PROBLEM: OXIDE GROWTH OVER TWO POLYSILICON GRAINS

A polysilicon gate is oxidised by radicals. One grain presents a (100) face to the oxide, its neighbour a (111) face. Both start bare at the same moment.

The grains form a model system with these assumed parameters:

Interface rate constant on (100): k₁₀₀ = 4 × 10⁻⁴ cm/s
Interface rate constant on (111): k₁₁₁ = 7 × 10⁻⁴ cm/s
Radical diffusivity in the oxide: D = 10⁻¹⁰ cm²/s
Radical loss length in the oxide: L = 2 nm
Radical concentration just inside the outer oxide surface: C₀ = 10¹⁸ cm⁻³
Radicals consumed per volume of new oxide: N = 4.5 × 10²² cm⁻³

Find:
(a) the growth rate on each grain when its own oxide is X = 6 nm thick;
(b) the (111)-to-(100) ratio of these rates, and its limit for X much larger than L;
(c) the ratio at the same thickness if no radicals were lost in the oxide;
(d) the difference in oxide thickness between the grains at the moment when the (100) grain carries 6 nm.

Premises: Radicals are the sole oxidant. Their loss in the oxide is first order, and the loss products do not oxidise silicon. Each grain is flat and is treated in one dimension, without lateral exchange. The concentration profile is quasi-steady, and the motion of the interface is left out of the flux balance. C₀, D, L and N are the same over both grains and constant in time.

SOLUTION

Step 1. The radical profile

Let x run from the outer oxide surface (x = 0) to the silicon interface (x = X), and count flux towards the silicon as positive. With a loss rate constant κ, define L = √(D/κ).

Pause and predict: which equation replaces the straight-line profile of loss-free diffusion?

Diffusion into a thin slice must balance the loss inside it:

D d²C/dx² = κC, or d²C/dx² = C/L².

The boundary conditions are C(0) = C₀ and, at x = X, −D dC/dx = kC. The solution that meets both is

C(x) = C₀ [cosh((X − x)/L) + (kL/D) sinh((X − x)/L)] / [cosh(X/L) + (kL/D) sinh(X/L)].

At x = X the numerator's bracket equals 1, so

C(X) = C₀ / [cosh(X/L) + (kL/D) sinh(X/L)].

Step 2. The growth rate

Pause and predict: how does C(X) become a speed?

The interface consumes kC(X) radicals per area and time. Division by N gives the thickness grown per time:

dX/dt = (C₀/N) / B, where B = cosh(X/L)/k + (L/D) sinh(X/L).

B has the unit s/cm and C₀/N is a pure number, so the rate comes out in cm/s.

Now insert the data:

X/L = 6 nm / 2 nm = 3
1/k₁₀₀ = 2500 s/cm
1/k₁₁₁ = 1430 s/cm
L/D = 2000 s/cm
C₀/N = 2.22 × 10⁻⁵

These give B₁₀₀ = 4.52 × 10⁴ s/cm and B₁₁₁ = 3.44 × 10⁴ s/cm. The growth rates are therefore

(100): 0.00492 nm/s
(111): 0.00646 nm/s

This answers (a).

Step 3. The ratio at equal thickness

Pause and predict: which quantities cancel when the (111) rate is divided by the (100) rate?

C₀ and N cancel. Dividing both B terms by cosh(X/L) then leaves

r(X) = [1/k₁₀₀ + (L/D) tanh(X/L)] / [1/k₁₁₁ + (L/D) tanh(X/L)].

At X = 0 the hyperbolic tangent vanishes and r = k₁₁₁/k₁₀₀ = 1.75. At X = 6 nm the formula gives r = 1.3134.

Pause and predict: does the contrast between the grains vanish as the oxide thickens?

For X much larger than L, tanh(X/L) tends to 1, so

r∞ = (1/k₁₀₀ + L/D) / (1/k₁₁₁ + L/D).

With the data,

r∞ = (2500 + 2000) s/cm / [(1430 + 2000) s/cm] = 1.3125.

This answers (b). The limit stays above 1 because k₁₁₁ exceeds k₁₀₀ and L/D is finite. Both growth rates fall in proportion to exp(−X/L) in this limit, but that factor is common to the two grains and cancels.

Step 4. The same grains without radical loss

Pause and predict: what becomes of (L/D) tanh(X/L) when L grows without bound at fixed X?

For small X/L, tanh(X/L) approaches X/L, so the term becomes X/D. The ratio is then that of the linear-parabolic law:

r₀(X) = (1/k₁₀₀ + X/D) / (1/k₁₁₁ + X/D).

Here X/D = 6000 s/cm, and r₀ = 1.14. This answers (c).

The two laws differ in their diffusion term. Without loss, X/D grows without bound and swamps both values of 1/k, so r₀ tends to 1. With loss, the corresponding term cannot exceed L/D, and the difference between the interface constants survives.

The plot below shows both ratios at equal oxide thickness against X, with k₁₀₀ = 4 × 10⁻⁴ cm/s, k₁₁₁ = 7 × 10⁻⁴ cm/s and D = 10⁻¹⁰ cm²/s held fixed, and L = 2 nm for the case with loss. The curves start together at 1.75, but with loss the ratio levels off at r∞, while without loss it keeps falling towards 1.

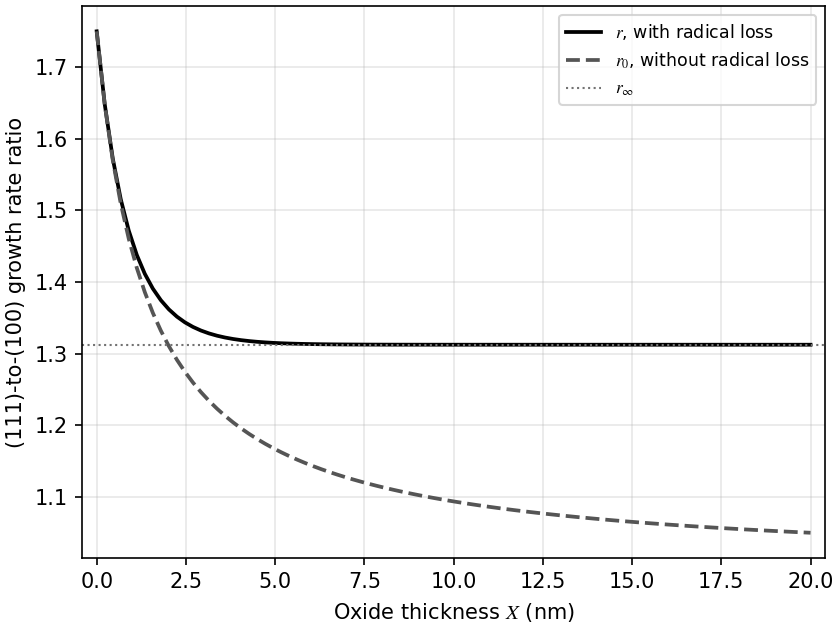

Step 5. The thickness difference at equal time

So far the two grains were compared at equal thickness. They reach that thickness at different times, so part (d) needs the growth law integrated from X = 0 at t = 0.

Pause and predict: what do the cosh and sinh terms of B become on integration over X?

(L/k) sinh(X/L) + (L²/D) [cosh(X/L) − 1] = C₀t/N.

For the (100) grain at 6 nm this gives t = 389 s.

The right-hand side is the same for both grains at equal time. Multiply by D/L² and write a = D/(kL), a pure number. The constant −1 cancels between the grains:

a₁₁₁ sinh(X₁₁₁/L) + cosh(X₁₁₁/L) = a₁₀₀ sinh(X₁₀₀/L) + cosh(X₁₀₀/L).

With a₁₀₀ = 1.25, a₁₁₁ = 0.714 and X₁₀₀ = 6 nm, the positive root is X₁₁₁ = 6.543 nm. The thickness difference is

X₁₁₁ − X₁₀₀ = 0.543 nm.

This answers (d).

Pause and predict: does this difference keep growing as oxidation continues?

When both thicknesses are much larger than L, sinh and cosh each approach half of the growing exponential. The equal-time condition becomes

(1 + a₁₁₁) exp(X₁₁₁/L) = (1 + a₁₀₀) exp(X₁₀₀/L).

Since 1 + a = (D/L)(1/k + L/D), the quotient (1 + a₁₀₀)/(1 + a₁₁₁) is r∞. Taking logarithms gives

X₁₁₁ − X₁₀₀ → L ln r∞ = 2 nm × ln(1.3125) = 0.544 nm.

The thickness difference therefore levels off, although the rate ratio at equal thickness stays above 1. There is no conflict: at equal time the (111) grain has the thicker oxide, and the extra attenuation exp(−(X₁₁₁ − X₁₀₀)/L) = 1/r∞ offsets its advantage. In this limit the two grains grow at equal rates at equal time.

ANSWERS FOR THE MODEL GRAINS

(a) 0.00492 nm/s on (100) and 0.00646 nm/s on (111)
(b) r = 1.3134 at 6 nm, with the limit r∞ = 1.3125
(c) r₀ = 1.14 without radical loss
(d) 0.543 nm more oxide on the (111) grain